PULL-OFF FORCE OF A STIFF ASPERITY: PROBLEMS AND SOLUTIONS

Conventions for all problems. An asperity with a spherical tip of radius R faces a flat surface. D is the gap at the apex and h the local gap, both counted from the position of contact unless a problem states otherwise. σ(h) is the attractive force per unit area between two parallel flat faces of the same materials at gap h; a negative σ means repulsion. F(D) is the total attraction on the tip, and P is an outward pull along the axis. No other external force acts. The pull-off force P_c is the largest P for which an equilibrium exists. The work of adhesion is

W = ∫ σ(h) dh, from h = 0 to ∞,

the work per unit area that separates the flat faces from contact. W is taken as finite and positive. Square brackets hold the marks.

PROBLEM 1. From flat faces to a sphere

Assume that each surface element of the lower hemisphere is attracted as an equal projected area of flat face at the same local gap.

(a) Write the attraction on the rigid hemisphere as an integral over h. [3]
(b) Simplify it for a force whose range is short compared with R. [3]

Solution 1

(a) At distance r from the axis the local gap is

h = D + R − √(R² − r²).

Differentiation gives dh = r dr / √(R² − r²). The root equals R + D − h, so the ring between r and r + dr has the projected area

2πr dr = 2π(R + D − h) dh.

The gap runs from D at the apex to D + R at the rim. Each ring contributes σ(h) times its area, and the sum is

F_s(D) = 2π ∫ (R + D − h) σ(h) dh, from h = D to D + R.   (1)

(b) With a short-range force, the gaps that contribute satisfy h − D ≪ R. The factor R − (h − D) is then replaced by R, and the upper limit by infinity:

F(D) = 2πR ∫ σ(h) dh, from h = D to ∞.   (2)

This is the Derjaguin approximation. Its ring area 2πR dh belongs to the parabolic gap h = D + r²/(2R), for which r dr = R dh. The radius R therefore enters as the radius of curvature at the apex.

With w(D) for the integral in (2), the result reads F(D) = 2πR w(D). Here w(D) is the work per unit area that separates flat faces from gap D to infinity.

PROBLEM 2. The pull-off force

The tip and the flat are rigid and touch at D = 0. The force law is attractive or zero at every gap, σ(h) ≥ 0 for h > 0.

(a) Show that F(D) does not exceed F(0). [2]
(b) Find P_c. [3]

Solution 2

(a) Differentiating (2) with respect to its lower limit gives

dF/dD = −2πR σ(D).   (3)

Since σ ≥ 0, the slope is nowhere positive. F(D) thus starts at F(0) and does not rise as the gap opens.

(b) In contact, the flat can push the tip outward with a reaction N ≥ 0. Balance of forces requires

P + N = F(0), so P = F(0) − N ≤ F(0).

Out of contact there is no reaction, and balance requires P = F(D) ≤ F(0). No equilibrium exists for P > F(0), while P = F(0) is reached in contact with N = 0. Hence P_c = F(0). At D = 0 the integral in (2) is W, and

P_c = 2πRW.   (4)

The force law enters through its integral W. The premises are rigid bodies, the Derjaguin approximation, and a law without repulsion outside contact.

PROBLEM 3. Same force, different laws

Three laws share the work of adhesion W and a length a:

Law A: σ = W/a for 0 < h < a, and zero beyond.
Law B: σ = (W/a) exp(−h/a).
Law C: σ = (2W/a) (1 + h/a)⁻³.

(a) Find F(D) for each law and confirm (4). [4]
(b) Find the energy E needed to withdraw the tip reversibly from contact to infinity. Does it depend on W and R alone? [4]

Solution 3

(a) Integration from D to infinity gives

Law A: F(D) = 2πRW (1 − D/a) for D < a, and zero beyond.
Law B: F(D) = 2πRW exp(−D/a).
Law C: F(D) = 2πRW (1 + D/a)⁻².

At D = 0 each expression equals 2πRW. The greatest stress is W/a in laws A and B and 2W/a in law C, yet the pull-off force is the same. A law with a greater stress near contact pays for it with a smaller stress farther out, since the integral is fixed.

(b) The energy is the integral of F(D) over D from 0 to infinity. Inserting (2) gives a double integral over 0 < D < h. For σ ≥ 0 the order of integration can be exchanged, and the integral over D supplies a factor h:

E = 2πR M, with M = ∫ h σ(h) dh, from h = 0 to ∞.   (5)

The three laws give

Law A: M = Wa/2, E = πRWa.
Law B: M = Wa, E = 2πRWa.
Law C: M = Wa, E = 2πRWa.

The energy contains the first moment of σ and thus the range of the force. Equal W and R fix the pull-off force but leave the energy open.

PROBLEM 4. The price of the short-range step

Return to the hemisphere sum (1), with the tip in contact and σ ≥ 0. Take M as finite.

(a) Show that (4) exceeds F_s(0) by at most 2πM. [4]
(b) Evaluate F_s(0) for laws B and C. [4]

Solution 4

(a) Set D = 0 in (1) and subtract it from 2πRW. The integral for W is split at h = R:

2πRW − F_s(0) = 2π [ ∫ h σ dh (from 0 to R) + R ∫ σ dh (from R to ∞) ].

Both terms are nonnegative. In the second, R ≤ h, so replacing R by h cannot lower it. The two integrals then join to M:

0 ≤ 2πRW − F_s(0) ≤ 2πM.   (6)

Divided by 2πRW, the relative excess is at most M/(RW). The length M/W is the mean gap weighted by the stress. If it is small compared with R, the relative excess is small.

(b) For law B, integration by parts gives

F_s(0) = 2πRW [1 − a/R + (a/R) exp(−R/a)].

For law C, let S(t) = W [1 − (1 + t/a)⁻²] be the integral of σ from 0 to t. Integration by parts turns the integral of (R − h)σ from 0 to R into the integral of S(t) from 0 to R:

W [R − a + a/(1 + R/a)] = W [R − aR/(R + a)] = WR²/(R + a).

Therefore

F_s(0) = 2πRW / (1 + a/R).   (7)

For fixed W and a, both results tend to 2πRW in ratio as R/a grows without limit.

PROBLEM 5. Repulsion and the sign condition

(a) Let z be the separation of the flat faces, and let the hard wall be replaced by a steep repulsion:

σ(z) = (8W/(3z₀)) [(z₀/z)³ − (z₀/z)⁹].

In this part D also denotes a separation z, and W is counted from the zero-stress separation z₀. Find the pull-off force within (2), and compare the apex separation at pull-off with that at which flat faces attract most strongly. [5]

(b) A hard wall stands at h = 0. Outside it, σ = −s for 0 < h < b, σ = +s for b < h < 3b, and σ = 0 beyond, with s > 0. Does (4) hold? [4]

Solution 5

(a) Integration from D to infinity gives

F(D) = 2πR (W/3) [4(z₀/D)² − (z₀/D)⁸].

By (3), F rises with D while σ(D) is negative, which is the range D < z₀, and falls for D > z₀. Its maximum lies at D = z₀, where the bracket equals 3. Thus P_c = 2πRW once more.

The stress between flat faces peaks where its derivative vanishes, at (z₀/z)⁶ = 1/3, or z = 3^(1/6) z₀ = 1.20 z₀. The sphere lets go with its apex at z₀, where the apex itself carries no stress and every surrounding ring is attracted. With the apex at the peak-stress separation, the total attraction has dropped to 11/3^(7/3) = 0.847 of P_c.

(b) The integral from contact is W = −sb + 2sb = sb. For a gap D < b, however,

w(D) = 2sb − s(b − D) = s(b + D),

which grows to 2sb at D = b and falls beyond. An equilibrium therefore exists up to

P_c = 2πR × 2sb = 4πRsb,

twice the value 2πRW. Formula (4) fails here because repulsion outside contact lowers W without lowering the greatest attraction. The general statement within (2) is

P_c = 2πR × (greatest value of w(D) over the accessible gaps).   (8)

It reduces to (4) if the law is attractive or zero at every gap beyond the one from which W is counted, and repulsive at any accessible smaller gap.

PROBLEM 6. A stiff elastic tip

Now let the contact be elastic with reduced modulus E*, defined by 1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂, where E₁, E₂ are Young's moduli and ν₁, ν₂ Poisson's ratios of the two bodies. Use the Derjaguin–Muller–Toporov (DMT) model with these premises: the contact keeps the Hertz shape, and the attraction outside the contact circle keeps the value 2πRW while the bodies touch. The force law is attractive or zero outside contact. For a contact circle of radius c, the Hertz repulsion is 4E*c³/(3R) and the indentation is d = c²/R.

(a) Find c as a function of the pull P, and from it P_c. [4]
(b) Find the indentation d₀ without a pull, and form a measure of stiffness. [3]

Solution 6

(a) The attraction is balanced by the pull and the Hertz repulsion:

2πRW = P + 4E*c³/(3R), so c³ = 3R(2πRW − P)/(4E*).   (9)

A contact circle requires c³ ≥ 0, hence P ≤ 2πRW. Out of contact, the undeformed tip follows (2) and offers no greater attraction. The pull-off force is 2πRW for every finite E* within this model. The circle shrinks to a point as P reaches this value, so the tip leaves the flat with the spherical shape assumed in Problem 1.

(b) With P = 0, (9) gives c₀³ = 3πR²W/(2E*), and

d₀ = c₀²/R = [9π²RW²/(4E*²)]^(1/3).   (10)

The ratio d₀/a compares the flattening with the range of the attraction. It falls as E* to the power −2/3 and vanishes in the rigid limit. A small d₀/a is the sense in which the asperity is called stiff here.

PROBLEM 7. An alumina slurry particle on silica

An alumina slurry particle of radius 50 nm touches a silica surface. Model it as a smooth sphere on a smooth flat, with an assumed work of adhesion W = 0.05 J/m² in the slurry liquid, an assumed range a = 0.3 nm and an assumed reduced modulus E* = 60 GPa. Take law C of Problem 3, so that the attraction has no repulsive barrier.

(a) Calculate the pull-off force. [2]
(b) Calculate the correction from the hemisphere sum. [2]
(c) Within what distance from the axis does half of the attraction arise at contact? [3]
(d) Check the stiffness measure. [2]
(e) Compare laws A, B and C at D = 0 and D = a, and give the withdrawal energies. [4]

Solution 7

(a) Equation (4) gives

P_c = 2π × 50 nm × 0.05 J/m² = 15.7 nN.

(b) Equation (7) gives F_s(0) = 15.61 nN, against 15.71 nN from (4). The reduction is a/(R + a) = 0.596 %, which is below one percent. Since law C falls with h, the hemisphere sum also has its greatest value at contact, so this is its pull-off force.

(c) In the parabolic gap, the rings with local gap below h contribute the fraction 1 − (1 + h/a)⁻² of the attraction. Setting it to 1/2 gives h = (√2 − 1)a, and with h = r²/(2R)

r = √[2(√2 − 1)Ra] = 3.53 nm.

This is less than a tenth of the particle radius. In the model, half of the pull-off force thus comes from a small cap around the apex.

(d) Without a pull, the contact radius is c₀ = 2.14 nm and the indentation is d₀ = 0.0917 nm. The ratio is d₀/a = 0.306, less than one half. At pull-off the indentation is zero by (9), and the force stays at the value in (a).

(e) The formulas of Problem 3 give, for rigid bodies:

Law A: F(0) = 15.7 nN; F(a) = 0; E = 14.7 eV.
Law B: F(0) = 15.7 nN; F(a) = 5.78 nN; E = 29.4 eV.
Law C: F(0) = 15.7 nN; F(a) = 3.93 nN; E = 29.4 eV.

The laws agree in the force at contact and differ once the gap has opened. Halving a at fixed W would leave P_c from (4) unchanged, halve each energy and double d₀/a.

Laws A, B and C give the same attraction at contact but different attractions at larger gaps, as the plot of F(D) from (2) shows for the rigid particle with R = 50 nm, W = 0.05 J/m² and a = 0.3 nm. Law A reaches zero at D = a, where B and C still attract. Law C at first falls below law B, but it keeps the larger attraction at the widest gaps shown.

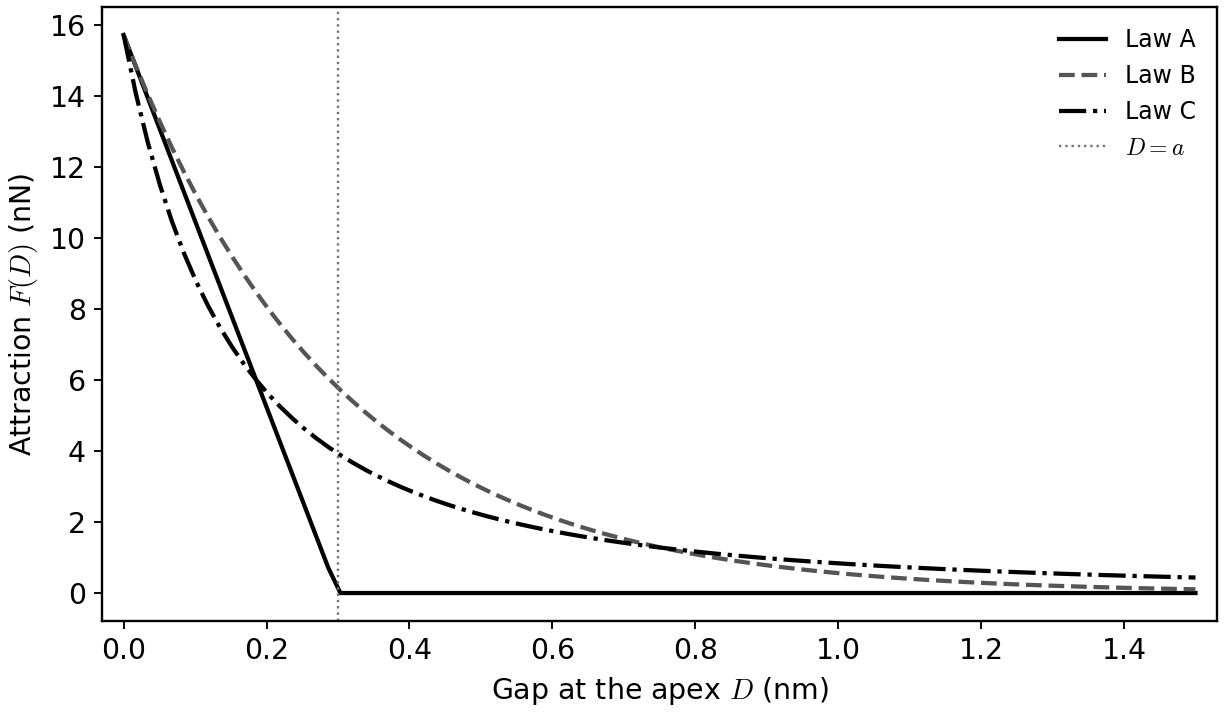

Result: for the assumed work of adhesion, the model particle has a pull-off force 2πRW = 15.7 nN.